# Triple modular redundancy: reliability, crossover time and mean life

A module is working at $t=0$, fails at a random time $X$ and is not repaired. Its **reliability** is $R(t)=P(X>t)$ and its failure probability is $q=1-R$. Its **hazard**, the failure rate among survivors, is $h(t)=-R'(t)/R(t)$. The mean time to failure, **MTTF**, is the expectation of $X$. A single module is called a **simplex** system. **Triple modular redundancy** (TMR) consists of three modules and a voter that forms one output from their three.

## Problem 1. From wires to a module

A module contains $N$ wires and fails when the first of them opens. The wires fail independently, each with the same constant hazard $h_w$. Find the reliability, mean life and median life of the module.

**Solution.**

*The hazard fixes the survival law.* For one wire the definition of the hazard reads $R_w'=-h_wR_w$ with $R_w(0)=1$, so $R_w=e^{-h_wt}$. The module survives if all its wires do, and independent probabilities multiply:

$$R(t)=e^{-\lambda t},\qquad \lambda=Nh_w. \tag{1}$$

The same argument shows that the first failure among any independent parts of constant hazard occurs with the sum of their hazards.

*The mean is an area.* The lifetime $X$ is the time integral of a function that equals 1 while $t<X$ and 0 afterwards. This function is non-negative, so Tonelli's theorem allows the expectation to be taken inside the integral, where it gives $R(t)$:

$$\mathrm{MTTF}=\int_0^\infty R(t)\,dt. \tag{2}$$

For the module of Eq. (1), $\mathrm{MTTF}=1/\lambda$. The median life follows from $R=1/2$ and is $\ln 2/\lambda$, a fraction 0.693 of the mean.

*A survivor is as good as new.* A module that has reached time $t$ lasts a further time $s$ with probability $R(t+s)/R(t)=e^{-\lambda s}$, which does not depend on its age.

## Problem 2. What the vote computes

Three voltage regulators each count as working while their output lies within one prescribed band. The voter delivers the median of the three voltages. The premises are:

- **(A)** The modules fail independently and have the same reliability $R(t)$.
- **(B)** The voter is perfect: it delivers the median at all times.
- **(C)** A failed module's output falls below the band and stays there.

Find the reliability of the system, and determine what premise (C) contributes.

**Solution.**

*The median is a majority vote for voltages.* Suppose two outputs lie in the band. The third is below both, between them or above both. The median is then the lower good output, the third output or the higher good output, respectively. In each case it lies between the two good outputs and hence in the band. If two or three modules have failed, (C) puts at least two outputs below the band, and the median with them. The system therefore works if and only if at least two modules work.

*Count the states.* Failures are permanent, so a system with two working modules at time $t$ has had at least two throughout. All three work with probability $R^3$. One specified module has failed while the other two work with probability $R^2(1-R)$, and there are three choices of that module. These events exclude one another, so

$$R_{\mathrm{TMR}}=R^3+3R^2(1-R)=3R^2-2R^3. \tag{3}$$

No particular form of $R(t)$ has been used. Substituting $R=1-q$ gives the failure probability of the system,

$$F_{\mathrm{TMR}}=1-R_{\mathrm{TMR}}=3q^2-2q^3. \tag{4}$$

There is no term linear in $q$, because a single failure is outvoted.

*Premise (C) makes Eq. (3) an equality.* Suppose instead that each failed output independently sticks above the band with probability $a$ and below it with probability $1-a$. One good, one high and one low output then give a median in the band. The six assignments of these roles add $6a(1-a)Rq^2$ to Eq. (3). This term is non-negative, so with failures in both directions Eq. (3) is a lower bound. Premise (C) is kept in all that follows.

## Problem 3. The crossover

Under (A) to (C), when is TMR more reliable than one module? Give the answer for general $R$ and then for constant hazard.

**Solution.**

*Compare the vote with its own first module.* The two differ in two situations. The vote rescues the output when module 1 has failed and the other two work, which has probability $qR^2$. It spoils the output when module 1 works and the other two have failed, which has probability $Rq^2$. The net gain is

$$R_{\mathrm{TMR}}-R=qR^2-Rq^2=R(1-R)(2R-1). \tag{5}$$

Expanding the product gives $3R^2-2R^3-R$, in agreement with Eq. (3).

*One factor decides the sign.* For $0<R<1$ the factor $R(1-R)$ is positive. TMR is therefore better for $R>1/2$, equal at $R=1/2$ and worse for $R<1/2$. With $R=e^{-\lambda t}$,

$$R_{\mathrm{TMR}}(t)=3e^{-2\lambda t}-2e^{-3\lambda t}, \tag{6}$$

and TMR beats the simplex system if and only if

$$0<t<t_\times,\qquad t_\times=\frac{\ln 2}{\lambda}. \tag{7}$$

*The crossover is the median life of both systems.* At $t_\times$ both reliabilities equal $1/2$. This statement needs no constant hazard: for any continuous $R(t)$ that falls strictly from 1 towards 0, Eq. (5) places the crossover at the module's median life. Triplication leaves the median life unchanged.

## Problem 4. The mean life

Find the MTTF of the TMR system at constant hazard. Reconcile it with the early advantage found in Problem 3, and decide whether its ranking against the simplex value holds for other hazards.

**Solution.**

*By area.* Equations (2) and (6) give

$$\mathrm{MTTF}_{\mathrm{TMR}}=\frac{3}{2\lambda}-\frac{2}{3\lambda}=\frac{5}{6\lambda}. \tag{8}$$

This is shorter than the simplex value $1/\lambda$ by one sixth.

*By stages.* While three modules work, the first failure occurs with hazard $3\lambda$, after a mean time $1/(3\lambda)$. By Problem 1 the two survivors are then as good as new. The next failure occurs with hazard $2\lambda$, after a further mean time $1/(2\lambda)$, and it ends the system's life. The sum is again $5/(6\lambda)$. At that moment one module still works and has a mean remaining life of $1/\lambda$, but it is outvoted.

*The gain and the loss can be measured separately.* Change the variable from $t$ to $R$, with $dt=-dR/(\lambda R)$, and integrate Eq. (5) on each side of the crossover:

$$\int_0^{t_\times}(R_{\mathrm{TMR}}-R)\,dt=\frac1\lambda\int_{1/2}^{1}(1-R)(2R-1)\,dR=\frac{1}{24\lambda},$$

$$\int_{t_\times}^{\infty}(R_{\mathrm{TMR}}-R)\,dt=\frac1\lambda\int_{0}^{1/2}(1-R)(2R-1)\,dR=-\frac{5}{24\lambda}.$$

The late loss is five times the early gain, and the two add to $-1/(6\lambda)$. The MTTF includes both areas, whereas the probability of surviving a mission that ends before $t_\times$ involves no time at which TMR is behind.

A thin sliver before the crossover is all that TMR gains when its reliability, Eq. (6), and that of one module, Eq. (1), are plotted against $\lambda t$ for a perfect voter. The TMR curve starts flat, then falls through the simplex curve at $\lambda t=\ln 2$, where both equal $1/2$. It stays below from then on, and the wider, longer gap between the two tails is the loss that shortens the mean life.

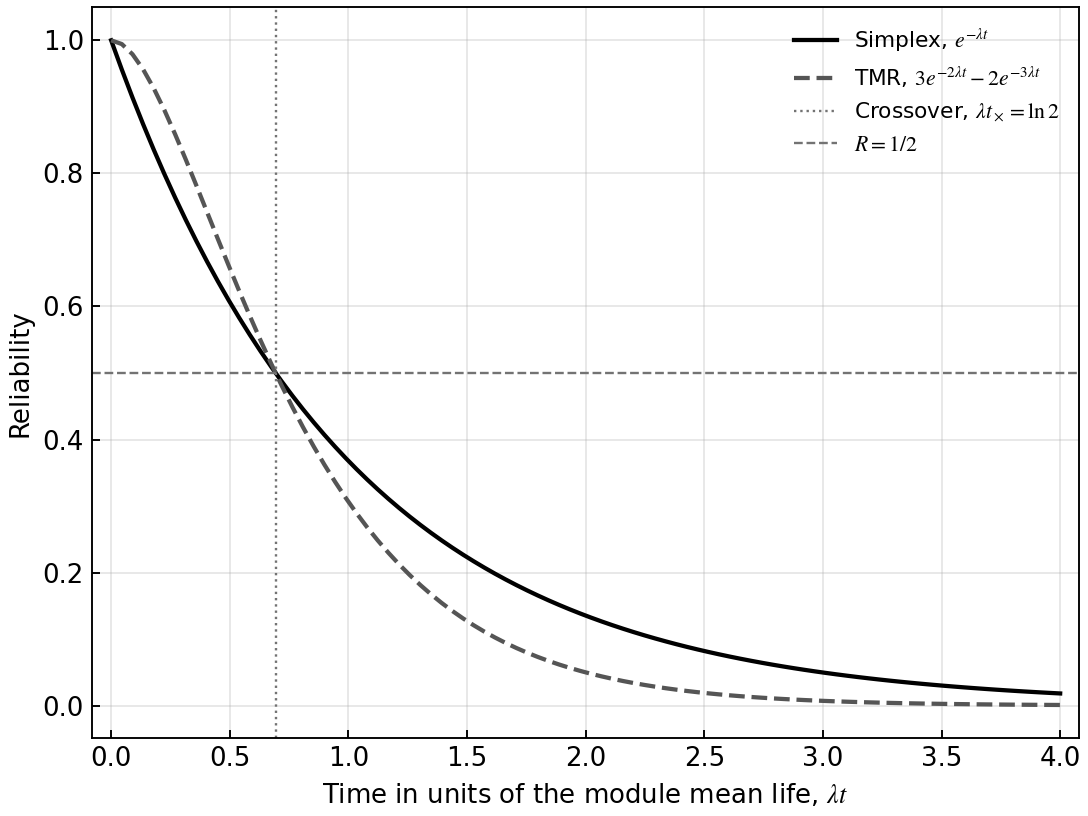

*The shorter mean depends on the survival law.* Take the Weibull law $R=\exp[-(t/\eta)^\beta]$, with time scale $\eta>0$ and shape $\beta>0$. Raising it to the power $k$ rescales time by $k^{1/\beta}$, so the area under $R^k$ is $k^{-1/\beta}$ times the area under $R$. Equation (3) then gives

$$\frac{\mathrm{MTTF}_{\mathrm{TMR}}}{\mathrm{MTTF}}=3\cdot2^{-1/\beta}-2\cdot3^{-1/\beta}.$$

Constant hazard is the case $\beta=1$ and returns $5/6$. For $\beta=4$ the ratio is 1.003, which exceeds 1. A shorter mean life therefore does not follow from (A) to (C) alone. The remaining problems use constant module hazard.

## Problem 5. The hazard of the triplicated system

Find the hazard of the TMR system and the time at which it equals $\lambda$. Explain why that time differs from $t_\times$.

**Solution.**

*Differentiate Eq. (3).* With $R'=-\lambda R$, one has $R_{\mathrm{TMR}}'=-6\lambda R^2(1-R)$. Dividing by $R_{\mathrm{TMR}}=R^2(3-2R)$ and changing the sign gives

$$h_{\mathrm{TMR}}=2\lambda P_2,\qquad P_2=\frac{3(1-R)}{3-2R}. \tag{9}$$

*Read the factors.* The quantity $P_2$ equals $3R^2(1-R)/R_{\mathrm{TMR}}$, the probability that a surviving system is down to two modules. Such a system fails with hazard $2\lambda$, while an intact one cannot be brought down by a single failure. Since $dP_2/dR=-3/(3-2R)^2$ is negative and $R$ falls with time, the hazard rises monotonically from 0 towards $2\lambda$. A TMR system built from constant-hazard modules thus has no constant hazard of its own, and an exponential with the mean of Eq. (8) does not reproduce Eq. (6).

*The hazards cross first.* Setting $P_2=1/2$ gives $R=3/4$, so the hazards are equal at

$$t_h=\frac{\ln(4/3)}{\lambda},$$

which is a fraction 0.415 of $t_\times$. The definition of the hazard gives

$$\ln\frac{R_{\mathrm{TMR}}(t)}{R(t)}=\int_0^t\left[\lambda-h_{\mathrm{TMR}}(s)\right]ds.$$

The integral grows until $t_h$, where the ratio $R_{\mathrm{TMR}}/R=R(3-2R)$ reaches its maximum of $9/8$. Between $t_h$ and $t_\times$ a surviving TMR system fails at a higher rate than a surviving module, and at $t_\times$ the accumulated lead is used up.

## Problem 6. Service time at a permitted failure probability

A design may fail with probability at most $p$, where $0<p<1/2$. Find the longest permitted service time with and without triplication.

**Solution.**

*Simplex.* Setting $1-e^{-\lambda t}=p$ gives $t_S=-\ln(1-p)/\lambda$.

*TMR.* Equation (4) requires $3q^2-2q^3=p$. The left side has the derivative $6q(1-q)$ and rises from 0 to 1 on $0\le q\le1$, so there is one root in that interval. Put $q=\tfrac12-\sin\theta$ with $|\theta|\le\pi/6$. The identity $\sin3\theta=3\sin\theta-4\sin^3\theta$ turns the equation into $\tfrac12(1-\sin3\theta)=p$. Hence

$$q_p=\frac12-\sin\left[\frac13\arcsin(1-2p)\right],\qquad t_T=-\frac{\ln(1-q_p)}{\lambda}. \tag{10}$$

*The gain does not depend on $\lambda$.* The ratio of the service times is

$$G=\frac{t_T}{t_S}=\frac{\ln(1-q_p)}{\ln(1-p)}.$$

It exceeds 1 because $p<1/2$ places both times before the crossover. As $p\to0$, the equation $p=3q_p^2(1-2q_p/3)$ gives $q_p\sim\sqrt{p/3}$, and each logarithm tends to its linear term. Therefore $G\sim1/\sqrt{3p}$, which grows without bound.

For $p$ = 0.001, Eq. (10) gives $G$ = 18.5, and the limiting form gives 18.3. The same system that loses one sixth of the mean life multiplies the permitted service time by this factor.

## Problem 7. A voter that can fail

Replace (B) by a voter that fails independently of the modules with constant hazard $\rho\lambda$, where $\rho\ge0$. Its failure ends the system's life, and the simplex system needs no voter. For which $\rho$ does a period of advantage remain?

**Solution.**

*The voter is in series with the vote.* The system reliability is $e^{-\rho\lambda t}R_{\mathrm{TMR}}$. With $x=\lambda t$, the logarithm of its ratio to the simplex reliability is

$$\varphi(x)=\ln\left(3-2e^{-x}\right)-(1+\rho)x. \tag{11}$$

Triplication is better where $\varphi>0$.

*Concavity settles the number of crossings.* The derivatives are

$$\varphi'=\frac{2}{3e^x-2}-(1+\rho),\qquad \varphi''=-\frac{6e^x}{(3e^x-2)^2}<0.$$

The function starts at $\varphi(0)=0$ with slope $1-\rho$, is strictly concave and tends to $-\infty$. For $\rho\ge1$ it is negative at every $x>0$, and triplication loses at all positive times. For $\rho<1$ it has one positive zero $x_\rho$, and triplication wins for $0<t<x_\rho/\lambda$.

*Voter failures bring the crossover forward.* Since $\varphi(\ln2)=-\rho\ln2$, the zero lies below $\ln2$ whenever $0<\rho<1$. At $\rho=0$ and $x=\ln2$ the partial derivatives are $\partial\varphi/\partial x=-1/2$ and $\partial\varphi/\partial\rho=-\ln2$. Implicit differentiation gives $dx_\rho/d\rho=-2\ln2$, so

$$x_\rho=(1-2\rho)\ln2+O(\rho^2).$$

## Problem 8. Triplicated regulators limited by electromigration

Each regulator of a model circuit contains an assumed $N$ = 20 critical wires. Each wire has an assumed width of 500 nm and thickness of 200 nm and carries an assumed direct current of 1 mA. An open wire drops its regulator's output to zero, below the band. Each regulator drives its own fixed internal load. The voter includes the output stage and draws no current from the regulators.

The wires are assumed to fail independently at constant hazard $h_w=1/\tau_w$. Their mean life at current density $j$ and imposed wire temperature $T$ is assumed to follow Black's law,

$$\tau_w=\tau_0\left(\frac{j_0}{j}\right)^{n}\exp\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_0}\right)\right], \tag{12}$$

where $k_B$ is Boltzmann's constant. The assumed parameters are the exponent $n$ = 2, the activation energy $E_a$ = 0.8 eV, and a mean life $\tau_0$ = 2000 hours at $j_0$ = 2 × 10⁶ A/cm² and $T_0$ = 550 K. All numerical results below belong to this model.

The mission lasts $t_m$ = 100000 hours. The voter is perfect except in part (c).

(a) Compare simplex and TMR at 360 K, 390 K and 420 K.

(b) Find the temperature above which triplication lowers the mission reliability.

(c) Find the crossover at 390 K for an assumed voter hazard ratio $\rho$ = 0.1.

(d) Compare TMR with a single regulator that uses the same amount of wire metal, its wires being three times as wide.

**Solution.**

*(a) Check the premises, then scale by $\lambda$.* A failure leaves the currents and temperatures of the other two regulators unchanged, in keeping with (A). An open wire gives a permanently low output, which is (C). The current divided by the cross-section is $j$ = 1.00 × 10⁶ A/cm². Equation (1) gives $\lambda=N/\tau_w$, and Eqs. (4), (7) and (8) give the other entries.

| Quantity | 360 K | 390 K | 420 K |
|---|---|---|---|
| Wire mean life $\tau_w$ (hours) | 5.92 × 10⁷ | 8.14 × 10⁶ | 1.49 × 10⁶ |
| Simplex MTTF $1/\lambda$ (hours) | 2.96 × 10⁶ | 4.07 × 10⁵ | 7.43 × 10⁴ |
| TMR MTTF $5/(6\lambda)$ (hours) | 2.46 × 10⁶ | 3.39 × 10⁵ | 6.19 × 10⁴ |
| Crossover $t_\times$ (hours) | 2.05 × 10⁶ | 2.82 × 10⁵ | 5.15 × 10⁴ |
| $\lambda t_m$ | 0.0338 | 0.246 | 1.35 |
| Simplex failure probability at $t_m$ | 0.0332 | 0.218 | 0.740 |
| TMR failure probability at $t_m$ | 0.00324 | 0.122 | 0.832 |

At the two lower temperatures the mission ends before the crossover, and triplication divides the failure probability by 10.3 and 1.79, respectively. At the highest temperature the mission outlasts the crossover, and triplication raises the failure probability. The MTTF ratio is $5/6$ in all three columns, so it cannot distinguish these outcomes.

For a permitted failure probability of 0.001 at 360 K, Problem 6 gives service times of 2960 hours for one regulator and 5.48 × 10⁴ hours for three. Both fall short of $t_m$: a mission can end before the crossover and still miss a prescribed reliability.

*(b) A crossover time becomes a crossover temperature.* Put $\lambda t_m=\ln2$ with $\lambda=N/\tau_w$ and solve Eq. (12) for the temperature:

$$\frac1{T_\times}=\frac1{T_0}+\frac{k_B}{E_a}\ln\left[\frac{Nt_m}{\tau_0\ln2}\left(\frac{j}{j_0}\right)^{n}\right]. \tag{13}$$

This gives $T_\times$ = 408 K. The hazard increases with temperature, so TMR improves the mission reliability below $T_\times$ and worsens it above.

*(c) The voter shortens the period of advantage.* The positive zero of Eq. (11) is $x_\rho$ = 0.567, compared with 0.555 from the first-order formula. At 390 K the crossover moves from 2.82 × 10⁵ to 2.31 × 10⁵ hours. The mission still ends before it.

*(d) Widening the wires lowers the hazard itself.* At the same current, thickness and temperature, tripling the width divides $j$ by 3. By Eq. (12) the wide-wire regulator has hazard $3^{-n}\lambda$ and reliability $R_W=\exp(-3^{-n}x)$, where $x=\lambda t$ still refers to the original module. Its mean life is $3^n/\lambda$, which is 10.8 times that of the TMR system. For the reliabilities,

$$\ln\frac{R_{\mathrm{TMR}}}{R_W}=\ln\left(3-2e^{-x}\right)-\left(2-3^{-n}\right)x.$$

This is Eq. (11) with $\rho=1-3^{-n}$, which is less than 1. By Problem 7 there is one crossing, here at $x$ = 0.0395, and TMR is the better use of the metal before it and the worse one after it.

The wide-wire regulator fails during the mission with probability 0.00375 at 360 K, 0.0269 at 390 K and 0.139 at 420 K. At the lowest temperature the triplicated regulator is therefore the most reliable of the three designs. At the middle temperature it beats the original regulator but loses to the wide-wire one. At the highest temperature, where $t_m>\ln2/\lambda$, it is the least reliable of the three.